## Limits and scaling of the Wannier-interpolated Berry curvature

**Conventions.** Orthonormal Wannier functions $|\mathbf R n\rangle$ define $|u^W_n\rangle=\sum_{\mathbf R}e^{-i\mathbf k\cdot(\mathbf r-\mathbf R)}|\mathbf R n\rangle$ and $A^W_{nm,a}=i\langle u^W_n|\partial_a u^W_m\rangle=\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\langle \mathbf 0n|r_a|\mathbf Rm\rangle$, with $\partial_a=\partial/\partial k_a$. A unitary $U$, differentiable near $\mathbf k$, diagonalises $H^W$ with nondegenerate energies $E_n$. The curvature of band $n$ is $\partial_aA_{nn,b}-\partial_bA_{nn,a}$, and $f_n$ is its occupation.

**The interpolation formula.** Let $D_a=U^\dagger\partial_aU=-D_a^\dagger$ and $\bar A_a=U^\dagger A^W_aU$. Differentiating $U^\dagger H^WU$ gives, for $n\ne m$,

$$D_{nm,a}=\frac{(U^\dagger\,\partial_aH^W\,U)_{nm}}{E_m-E_n}.$$

In the eigenstate basis $A_a=\bar A_a+iD_a$, so

$$\partial_aA_b-\partial_bA_a=\bar O_{ab}-[D_a,\bar A_b]+[D_b,\bar A_a]-i[D_a,D_b],$$

where $\bar O_{ab}=U^\dagger(\partial_aA^W_b-\partial_bA^W_a)U$. Weighting the diagonal with $f_n$ and relabelling indices yields

$$\Omega_{ab}=\sum_nf_n\bar O_{nn,ab}+\sum_{nm}(f_m-f_n)\left(D_{nm,a}\bar A_{mn,b}-D_{nm,b}\bar A_{mn,a}+iD_{nm,a}D_{mn,b}\right).$$

Equally occupied pairs drop out of the double sum. Every matrix has the dimension of the Wannier space, so no sum over states outside it appears.

**Valley model.** For monolayer MoS₂, assume a two-function model near valley $\tau=\pm1$, with $\mathbf q$ measured from the valley centre:

$$H^W=\gamma(\tau q_x\sigma_x+q_y\sigma_y)+\tfrac{\Delta}{2}\sigma_z,\qquad A^W_x=\tau s\,\sigma_y,\quad A^W_y=-s\,\sigma_x .$$

Here $\gamma,\Delta>0$, and $s>0$ is an on-site dipole length. Since $A^W$ is constant, $\bar O=0$.

Write $H^W=\mathbf h\cdot\boldsymbol\sigma$, $\varepsilon=|\mathbf h|$ and $\hat{\mathbf h}=\mathbf h/\varepsilon$. With the lower band filled, the projector $P=(1-\hat{\mathbf h}\cdot\boldsymbol\sigma)/2$ turns the double sum into $\mathrm{Tr}(\partial_xP\,A^W_y-\partial_yP\,A^W_x)+i\,\mathrm{Tr}(P[\partial_xP,\partial_yP])$. Hence

$$\Omega_{xy}=s(\partial_x\hat h_x+\tau\partial_y\hat h_y)+\tfrac12\hat{\mathbf h}\cdot(\partial_x\hat{\mathbf h}\times\partial_y\hat{\mathbf h}).$$

**Dimensional analysis.** Curvature is an area. The parameters supply the length $\ell=\gamma/\Delta$ and the ratios $x=2\ell q$ and $\eta=s/\ell$. Evaluating the derivatives gives

$$\Omega_{xy}=2\tau\ell^2\,\frac{1+\eta(2+x^2)}{(1+x^2)^{3/2}} .$$

The valleys have opposite curvature.

**Small and large $q$.** Expansion gives

$$\frac{\Omega_{xy}}{2\tau\ell^2}=\begin{cases}1+2\eta-\left(\tfrac32+2\eta\right)x^2+\dots,&x\ll1,\\[2pt] \dfrac{\eta}{x}+\dfrac{1+\eta/2}{x^3}+\dots,&x\gg1.\end{cases}$$

For $s=0$ the leading forms $1$ and $x^{-3}$ meet at $x=1$, or $q_\Delta=1/(2\ell)$. For $0<\eta<1/2$ the dipole term equals the $DD$ term at $x_s=\sqrt{1/\eta-2}$. If $\eta\ll1$, an $x^{-3}$ regime lies between these crossovers; beyond $x_s$ the decay turns to $x^{-1}$.

$\Omega_{xy}/(2\tau\ell^2)$ is plotted against $x$ on logarithmic axes, together with its $DD$ and dipole terms, for fixed $\eta=$ 0.01. The total follows the $DD$ term from the plateau into the steep decay beyond $x=1$. The two terms cross at $x_s=$ 9.90, and the total then approaches the more slowly falling dipole term.

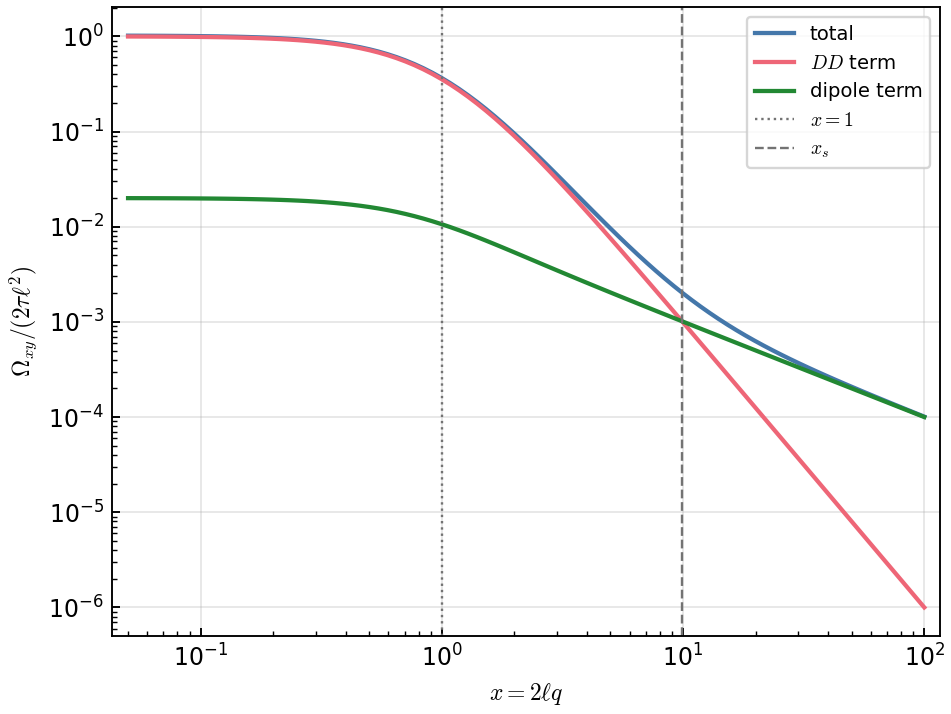

**Gap, velocity and dipole.** At the valley centre

$$\Omega_{xy}(0)=\tau\left(\frac{2\gamma^2}{\Delta^2}+\frac{4s\gamma}{\Delta}\right).$$

- Small $\Delta$, large $\gamma$ or small $s$: the first term leads and the second is its correction.
- Large $\Delta$, small $\gamma$ or large $s$: the roles are exchanged.
- The terms are equal at $\eta=1/2$, that is, at $\Delta_s=\gamma/(2s)$, $\gamma_s=2s\Delta$ or $s_*=\ell/2$.

The limit $\Delta\to0$ is not uniform in $q$. At fixed $q\neq0$,

$$\Omega_{xy}\to\tau\left(\frac{s}{q}+\frac{\Delta}{4\gamma q^3}\right),$$

whereas the value at $q=0$ diverges. For $s=0$ the peak nevertheless carries a finite flux: $\int_0^\infty\Omega_{xy}\,q\,dq=\tau/2$, independent of $\Delta$.

**Temperature.** Let the chemical potential lie at midgap. Because $\bar O=0$, the filled-band result is multiplied by $f_v-f_c=\tanh(\varepsilon/2k_BT)$, with $v$ and $c$ the lower and upper bands. At $q=0$ this factor is

$$\tanh u=\begin{cases}1-2e^{-2u}+\dots,&u\gg1,\\u-u^3/3+\dots,&u\ll1,\end{cases}\qquad u=\frac{\Delta}{4k_BT}.$$

The leading forms meet at $k_BT=\Delta/4$.

**Numbers.** Set $\gamma=at$, using the bulk 2H-MoS₂ value $a=$ 3.16 Å (300 K, compiled value listed by arXiv:1605.07067) as the model's length. Assume $t=$ 1.1 eV, $\Delta=$ 1.7 eV and $s=$ 0.2 Å. Then $\ell=$ 2.04 Å and $\eta=$ 0.0978.

| Quantity in the model | Value |
|---|---|
| $DD$ part of $\lvert\Omega_{xy}(0)\rvert$ | 8.36 Å² |
| Dipole part of $\lvert\Omega_{xy}(0)\rvert$ | 1.64 Å² |
| Total $\lvert\Omega_{xy}(0)\rvert$ | 10.0 Å² |
| $q_\Delta$ | 0.245 Å⁻¹ |
| $q_s=x_s/(2\ell)$ | 0.701 Å⁻¹ |
| $\Delta_s$ | 8.69 eV |
| $\gamma_s$ | 0.680 eV Å |
| $s_*$ | 1.02 Å |
| Thermal crossover $k_BT$ | 0.425 eV |
| $2e^{-2u}$ at 300 K | 1.05 × 10⁻¹⁴ |

The assumed gap is below $\Delta_s$, so the model's valley centre lies on the $\Delta^{-2}$ side of the crossover. The thermal reduction at 300 K is smaller than the dipole contribution.